# Threshold shift of a compressed silicon–germanium fin

Dear colleague,

Compression moves the threshold of your undoped fin in two ways: it lowers the conduction edge, and it removes states near that edge. The problem below separates the two contributions and shows why the band gap adds no third one.

## The problem

An n-channel multigate transistor has an undoped $\mathrm{Si}_{1-x}\mathrm{Ge}_{x}$ fin with $x$ = 0.2. The channel runs along [100]. A uniaxial stress along the channel shortens the fin by $e$ = 0.8 % relative to the relaxed alloy of the same composition. The temperature is 300 K, and threshold is the gate voltage at which the electron density in the fin reaches $n_\mathrm{th}$ = 1.0 × 10¹⁷ cm⁻³.

The material and gate parameters are assumed, so the results belong to this model fin:

| Assumed parameter | Value |
|---|---|
| Ratio of transverse expansion to longitudinal shortening, $\nu$ | 0.28 |
| Dilatation deformation potential, $\Xi_d$, relative to vacuum | 1 eV |
| Uniaxial deformation potential, $\Xi_u$ | 9 eV |
| Longitudinal valley mass, $m_l$ | 0.9 $m_e$ |
| Transverse valley mass, $m_t$ | 0.2 $m_e$ |
| Metal work function, $\Phi_M$ | 4.5 eV |
| Electron affinity of the unstrained fin, $\chi$ | 4.05 eV |

The model has these premises:

- The unstrained conduction edge consists of six equivalent valleys on the ⟨100⟩ axes. Strain shifts their energies and leaves their masses unchanged.
- The electrons follow Boltzmann statistics with a three-dimensional density of states.
- Gate control is ideal: up to threshold, no charge or interface dipole separates the vacuum levels of gate and fin, and source and drain do not disturb the fin potential.
- The drain voltage is zero, and strain does not change $\Phi_M$.

Find the threshold voltage without strain, the strain-induced shift $\delta V_\mathrm{th}$, and the threshold voltage with strain.

## Solution

### 1. From the gate to the electron density

Let $q>0$ be the elementary charge, count electron energies upward, and measure the gate voltage $V_G$ from the source. With the Fermi level $E_F$ of source and fin as the zero of energy, the gate Fermi level lies at $-qV_G$ and the gate vacuum level at $\Phi_M-qV_G$. Under ideal gate control the fin has the same vacuum level. Its conduction edge lies $\chi$ below that, so

$$E_c-E_F=\Phi_M-\chi-qV_G .$$

Boltzmann statistics give $n=N_c\,e^{-(E_c-E_F)/kT}$, where $N_c$ is the effective density of states referred to $E_c$. Setting $n=n_\mathrm{th}$ yields

$$qV_\mathrm{th}=\Phi_M-\chi-kT\ln\frac{N_c}{n_\mathrm{th}} .$$

Mark strained quantities by a prime. Strain changes the affinity by $\delta\chi=-\delta E_c$, where $\delta E_c$ is the shift of the lowest conduction edge relative to vacuum. Subtracting the unstrained threshold from the strained one removes $\Phi_M$ and $n_\mathrm{th}$:

$$\boxed{\,q\,\delta V_\mathrm{th}=\delta E_c-kT\ln\frac{N_c'}{N_c}\,}$$

### 2. Where the band gap went

Suppose you prefer to start from the intrinsic level $E_i$ and the intrinsic density $n_i$. With the gap $E_g$ and the valence-band density of states $N_v$,

$$E_c-E_i=\frac{E_g}{2}-\frac{kT}{2}\ln\frac{N_v}{N_c},\qquad n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}.$$

The threshold condition is now $E_F-E_i=kT\ln(n_\mathrm{th}/n_i)$. Therefore

$$E_c-E_F=\frac{E_g}{2}-\frac{kT}{2}\ln\frac{N_v}{N_c}-kT\ln\frac{n_\mathrm{th}}{n_i}=kT\ln\frac{N_c}{n_\mathrm{th}} .$$

The gap in $E_i$ cancels the gap in $n_i$, and $N_v$ cancels as well. A shift of the valence edge at fixed $E_c$ and $N_c$ thus leaves this threshold unchanged.

### 3. Shifts of the valleys

Take $x$ along the channel. The strain components are $\varepsilon_{xx}=-e$ and $\varepsilon_{yy}=\varepsilon_{zz}=\nu e$, with no shear. A valley on axis $i$ shifts by

$$\delta E_i=\Xi_d(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz})+\Xi_u\varepsilon_{ii}.$$

For the two valleys along the channel and the four across it this gives

$$\delta E_\parallel=-e\,[(1-2\nu)\Xi_d+\Xi_u],\qquad \delta E_\perp=-e\,[(1-2\nu)\Xi_d-\nu\Xi_u].$$

With the data inserted:

- $\delta E_\parallel$ = −0.8 % × (0.440 × 1 eV + 9 eV) = −75.5 meV
- $\delta E_\perp$ = −0.8 % × (0.440 × 1 eV − 0.28 × 9 eV) = 16.6 meV

The valleys along the channel are lowest, so $\delta E_c=\delta E_\parallel$. The others lie higher by

$$\Delta=\delta E_\perp-\delta E_\parallel=e\,\Xi_u(1+\nu),$$

which is 92.2 meV.

### 4. Loss of states near the edge

One valley, with both spins, contributes

$$N_1=2\,\frac{m_t\sqrt{m_l}\,(2\pi kT)^{3/2}}{h^3}$$

to the effective density of states. Without strain $N_c=6N_1$, or 2.86 × 10¹⁹ cm⁻³. With strain, the four upper valleys carry a Boltzmann factor relative to the new edge:

$$N_c'=N_1\left(2+4e^{-\Delta/kT}\right),\qquad \frac{N_c'}{N_c}=\frac{1+2e^{-\Delta/kT}}{3}.$$

Here $kT$ = 25.9 meV, so the ratio is 0.352 and $N_c'$ is 1.01 × 10¹⁹ cm⁻³. The upper valleys are already counted in $N_c'$; their shift must not be averaged into $\delta E_c$ a second time.

### 5. The threshold voltages

The unstrained threshold is

$V_\mathrm{th}$ = [4.5 eV − 4.05 eV − 25.9 meV × ln(286)]/$q$ = 0.304 V.

The two contributions to the shift are

- edge: $\delta E_c/q$ = −75.5 mV
- density of states: $-(kT/q)\ln(N_c'/N_c)$ = +27.0 mV

Their sum is

**$\delta V_\mathrm{th}$ = −48.5 mV,**

and the strained threshold is **$V_\mathrm{th}'$ = 0.255 V**. Compression lowers the threshold of this model fin, but by less than the edge shift alone, because fewer states lie near the lowered edge.

### 6. Two checks

**Bounds.** Substituting $N_c'/N_c$ into the boxed formula gives an average over the valleys:

$$e^{-q\delta V_\mathrm{th}/kT}=\frac{e^{-\delta E_\parallel/kT}+2e^{-\delta E_\perp/kT}}{3}.$$

The average on the right cannot exceed its largest term, $e^{-\delta E_\parallel/kT}$. By Jensen's inequality it cannot fall below the exponential of the mean exponent. Hence

$$\delta E_\parallel\le q\,\delta V_\mathrm{th}\le\frac{\delta E_\parallel+2\delta E_\perp}{3}=-e(1-2\nu)\left(\Xi_d+\frac{\Xi_u}{3}\right).$$

In numbers, −48.5 meV lies between −75.5 meV and −14.1 meV. The upper bound is also the term of first order in $e$: at small strain the valley splitting drops out, and the volume change sets the slope.

$e$, the shortening along the channel, is varied in the plot of $q\,\delta V_\mathrm{th}$ and its two bounds, with the temperature fixed at 300 K and $\nu$, $\Xi_d$ and $\Xi_u$ as in the table. The threshold shift leaves zero along the upper bound, then bends down and finally runs nearly parallel to the edge shift $\delta E_\parallel$. The vertical line marks the fin of the problem, at $e$ = 0.8 %.

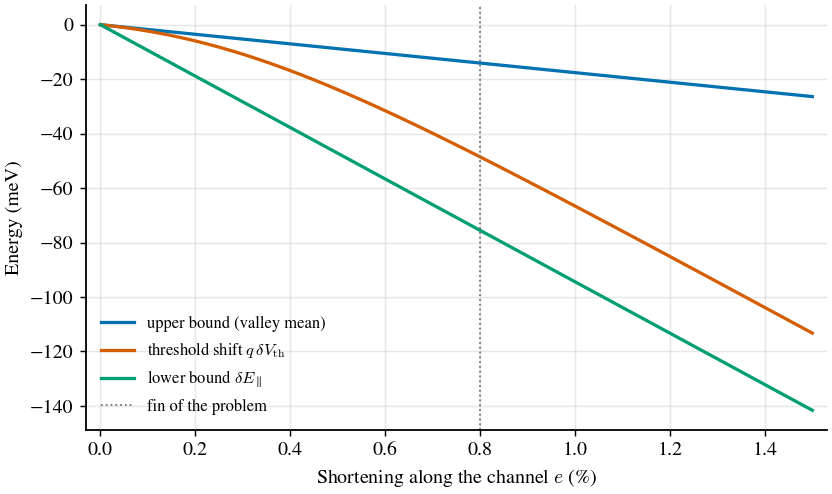

**Statistics.** At an energy $E$ the Boltzmann factor exceeds the Fermi factor by the relative amount $e^{-(E-E_F)/kT}$. In the strained fin at threshold this is at most $n_\mathrm{th}/N_c'$, reached at the lowest edge. The Boltzmann density therefore exceeds the Fermi–Dirac density at the calculated threshold by at most 0.99 %.